Question: How does the reflow rate of a glass film depend on its thickness?

I deposit germanium-doped glass by thermal CVD on a flat silicon wafer, as the dielectric that clads the waveguides on a chip, and then anneal it so that surface ripples flow out. For a ripple of wavenumber k on a film of thickness h I have two formulas for the decay rate, γk/(2η) and γh³k⁴/(3η), where γ is the surface tension and η the viscosity. What law joins them? I would like two independent derivations, and I would like to know what each assumes.

Answer

The amplitude of a small ripple decays as exp(−Γt), with

Γ = (γk/2η) f(kh),   f(K) = (sinh K cosh K − K)/(cosh²K + K²).   (1)

Your formulas are its limits for large and small kh. The first derivation below solves the local force balance. The second minimises the dissipation over a Fourier series and then balances energy, without solving a differential equation for the flow.

Setup

The substrate is the plane z = 0 and the free surface is z = H(x,t) = h + a(t) cos kx. The glass is an incompressible Newtonian liquid with uniform η and γ, and it sticks to the rigid substrate. Inertia and gravity are left out. The gas above exerts no shear, and its uniform pressure is taken as zero. We take ka ≪ 1 and a ≪ h and keep the velocity to first order in a. Since the flat film is at rest and free of stress, the surface conditions can be applied at z = h to this order.

The linearised problem is invariant under translation along x, so the flow has the wavenumber and mirror symmetry of the ripple. Its vertical and horizontal components are

w = W(z) cos kx,   u = −(W′/k) sin kx,   (2)

where the form of u follows from ∂u/∂x + ∂w/∂z = 0. A prime denotes the derivative of a function with respect to its own argument. The glass is at rest on the substrate and the surface moves with the glass, so

W(0) = 0,   W′(0) = 0,   W(h) = da/dt ≡ V.   (3)

The strain rate is e_ij = (∂v_i/∂x_j + ∂v_j/∂x_i)/2, with v = (u, w). The stress is σ_ij = −pδ_ij + 2ηe_ij, positive in tension. Throughout, K = kh, s = sinh K and c = cosh K.

Derivation 1: force balance

The Stokes equation is ∇p = η∇²v. With p = P(z) cos kx, its x and z components are

P = η(W‴ − k²W′)/k²,   P′ = η(W″ − k²W).

Eliminating P gives

W⁗ − 2k²W″ + k⁴W = 0.

With ζ = kz, four independent solutions are sinh ζ, cosh ζ, ζ sinh ζ and ζ cosh ζ. The two conditions at the substrate leave two constants:

W = α(sinh ζ − ζ cosh ζ) + βζ sinh ζ.

The derivatives are

W′/k = −αζ sinh ζ + β(sinh ζ + ζ cosh ζ),
W″/k² = −α(sinh ζ + ζ cosh ζ) + β(2 cosh ζ + ζ sinh ζ),
W‴/k³ = −α(2 cosh ζ + ζ sinh ζ) + β(3 sinh ζ + ζ cosh ζ).

The shear stress is σ_xz = −(η/k)(W″ + k²W) sin kx. It vanishes at the surface, because γ is uniform and the gas exerts no shear. This requires

−αKc + β(c + Ks) = 0,

so α = N(c + Ks) and β = NKc with a single constant N. Using c² − s² = 1, the surface velocity is

V = N[(c + Ks)(s − Kc) + K²sc] = N(sc − K).   (4)

The normal stress is σ_zz = (−P + 2ηW′) cos kx = η(3W′ − W‴/k²) cos kx. At the surface it equals

σ_zz = 2ηk[α(c − Ks) + βKc] cos kx = 2ηkN(c² + K²) cos kx.

The Young–Laplace condition sets this equal to γ ∂²H/∂x² = −γk²a cos kx, a compression under each crest. Hence

N = −γka/[2η(c² + K²)].

Inserting N in (4) gives da/dt = −Γa with

Γ = (γk/2η)(sc − K)/(c² + K²).   (5)

This is (1).

Derivation 2: least dissipation and energy balance

The dissipation per unit volume is 2ηe_ij e_ij, summed over i and j. Among incompressible flows that obey (3) with a given V, the true flow dissipates least. To see this, add to it a periodic incompressible field δv that vanishes on the substrate and has no normal component at the surface. Because ∇·σ = 0, the cross term in the dissipation becomes the boundary integral of 2δv·σ·n, with n the outward normal. That is zero on the substrate, where δv = 0, and on the surface, where δv is tangential and there is no shear. What remains is the dissipation of δv itself, which is not negative.

For the flow (2),

e_zz = −e_xx = W′ cos kx,   e_xz = −(W″ + k²W) sin kx/(2k).

Write W = Vφ(ξ) with ξ = z/h. Averaging over x and integrating over z gives the dissipation per unit wafer area,

D = ηV²J/(2k²h³),   J = ∫₀¹ [4K²φ′² + (φ″ + K²φ)²] dξ,   (6)

with φ(0) = φ′(0) = 0 and φ(1) = 1.

The excess surface free energy per unit wafer area is γ times the mean of (∂H/∂x)²/2, to second order in a, which is E = γk²a²/4. At constant temperature and without kinetic energy, the free energy released is dissipated: D = −dE/dt = −γk²aV/2. Combining this with (6) gives V = −Γa, where

Γ = γk⁴h³/(ηJ_min).   (7)

To find the minimum, note that φ − ξ vanishes at both ends and expand it in sines:

φ = ξ + Σ bₙ sin qₙξ,   qₙ = nπ.

All sums run over n = 1, 2, 3, … The no-slip condition φ′(0) = 0 becomes the constraint

1 + Σ qₙbₙ = 0.   (8)

Orthogonality and ∫₀¹ ξ sin qₙξ dξ = −(−1)ⁿ/qₙ give

∫₀¹ φ′² dξ = 1 + ½ Σ qₙ²bₙ²,
∫₀¹ (φ″ + K²φ)² dξ = K⁴/3 + 2 Σ gₙbₙ + ½ Σ (qₙ² − K²)²bₙ²,

where gₙ = (−1)ⁿK²(qₙ² − K²)/qₙ. With dₙ = (qₙ² + K²)² these combine to

J = 4K² + K⁴/3 + 2 Σ gₙbₙ + ½ Σ dₙbₙ².

Every dₙ is positive, so the stationary point under the constraint is the minimum. Subtract 2Λ times the left side of (8), with Λ a Lagrange multiplier, and set the derivative with respect to bₙ to zero:

bₙ = 2(Λqₙ − gₙ)/dₙ.

Define three sums,

A = 2Σ qₙ²/dₙ,   B = 2Σ qₙgₙ/dₙ,   C = 2Σ gₙ²/dₙ.

The constraint gives Λ = (B − 1)/A. On substituting bₙ into J the terms linear in Λ cancel, leaving

J_min = 4K² + K⁴/3 − C + (B − 1)²/A.   (9)

The sums follow from the partial-fraction expansions

2 Σ K/(qₙ² + K²) = coth K − 1/K,
2 Σ (−1)ⁿK/(qₙ² + K²) = 1/sinh K − 1/K.

Multiply the first by K/2, differentiate with respect to K and divide by K:

A = (sc − K)/(2Ks²).

Differentiate the second and multiply by K²:

B = 1 − K²c/s².

For C, use the identity

(qₙ² − K²)²/(qₙ²dₙ) = 1/qₙ² − 4/(qₙ² + K²) + 4qₙ²/dₙ

together with 2 Σ 1/qₙ² = 1/3, the first expansion and A:

C = K⁴/3 + 4K² − 2K³(sc + K)/s².

Equation (9) now reads

J_min = 2K³(sc + K)/s² + 2K⁵c²/[s²(sc − K)].   (10)

Over a common denominator the numerator contains s²c² − K² + K²c² = s²(c² + K²), so

J_min = 2K³(c² + K²)/(sc − K).

With (7) this gives Γ = (γk/2η)(sc − K)/(c² + K²), which is (5) and hence (1).

The two limits

For K → ∞ the hyperbolic functions dominate, f → 1 and Γ → γk/(2η). The thickness drops out.

For small K, sc − K = (2/3)K³(1 + K²/5 + …) and c² + K² = 1 + 2K² + …, so

Γ = [γh³k⁴/(3η)] [1 − (9/5)K² + …].

As an example, take a film 5 µm thick of a model glass with assumed values γ = 0.3 N/m and η = 10⁷ Pa·s. The model's decay times 1/Γ for three wavelengths L = 2π/k are:

L = 8 µm (K = 3.93): 1.46 min; thick-film formula 1.41 min, thin-film formula 0.0350 min.

L = 20 µm (K = 1.57): 7.37 min; thick-film formula 3.54 min, thin-film formula 1.37 min.

L = 100 µm (K = 0.314): 1010 min; thick-film formula 17.7 min, thin-film formula 855 min.

At the middle wavelength both limiting formulas underestimate the time by more than a factor of two. An anneal of 30 min leaves 1.7 % of that ripple's amplitude and 97 % of the longest ripple's.

The decay rate bends from an h³ rise to a plateau around h = 3.6 µm, where the two limiting formulas cross (K³ = 3/2). The plot shows Γ from (1) and both limits against thickness for the ripple with L = 20 µm, at γ = 0.3 N/m and η = 10⁷ Pa·s. The full rate lies below both limits throughout, and at the crossing each overestimates it by a factor of 3.3.

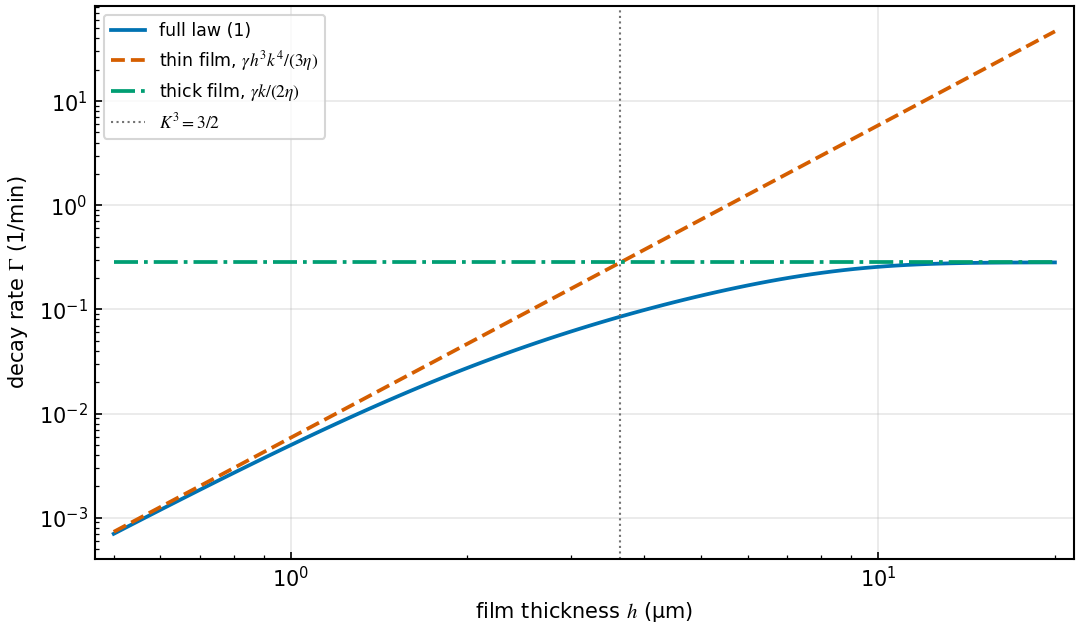

What each route assumes

Both rest on the premises of the setup: an incompressible Newtonian film with uniform η and γ, no inertia or gravity, a flat rigid substrate without slip, a passive gas, ka ≪ 1 and a ≪ h. Both also use W(h) = da/dt, which states that the surface moves by viscous flow, with no deposition, evaporation or surface diffusion during the anneal.

Route 1 treats γ as a force per unit length. It imposes the force balance at every point, takes W to be four times differentiable, and applies the tangential and normal stress conditions explicitly. It works to first order in a and yields the pressure along with the velocity.

Route 2 treats γ as a free energy per unit area at constant temperature, and needs E and D to second order in a. It computes neither the pressure nor the curvature. The shear-free surface enters through the minimum principle and is not imposed on the trial profiles. These need a square-integrable φ″, which makes Σ qₙ⁴bₙ² finite and, by the Cauchy–Schwarz inequality, makes the sum in (8) converge absolutely.

Because route 2 is a minimisation, any admissible profile gives a lower bound on Γ. The cubic φ = (3ξ² − ξ³)/2 in (6) and (7) gives, for every K,

Γ ≥ γk⁴h³/[η(3 + 27K²/5 + 33K⁴/140)],

and this bound reproduces both terms of the thin-film expansion above.

Route 2 also isolates the role of the bond to the substrate. If the glass slides freely, the constraint (8) is dropped, Λ = 0, and the second term of (10) is absent. The rate becomes (γk/2η)s²/(sc + K), which tends to γhk²/(4η) for small K. The h³k⁴ law is therefore a consequence of the no-slip premise.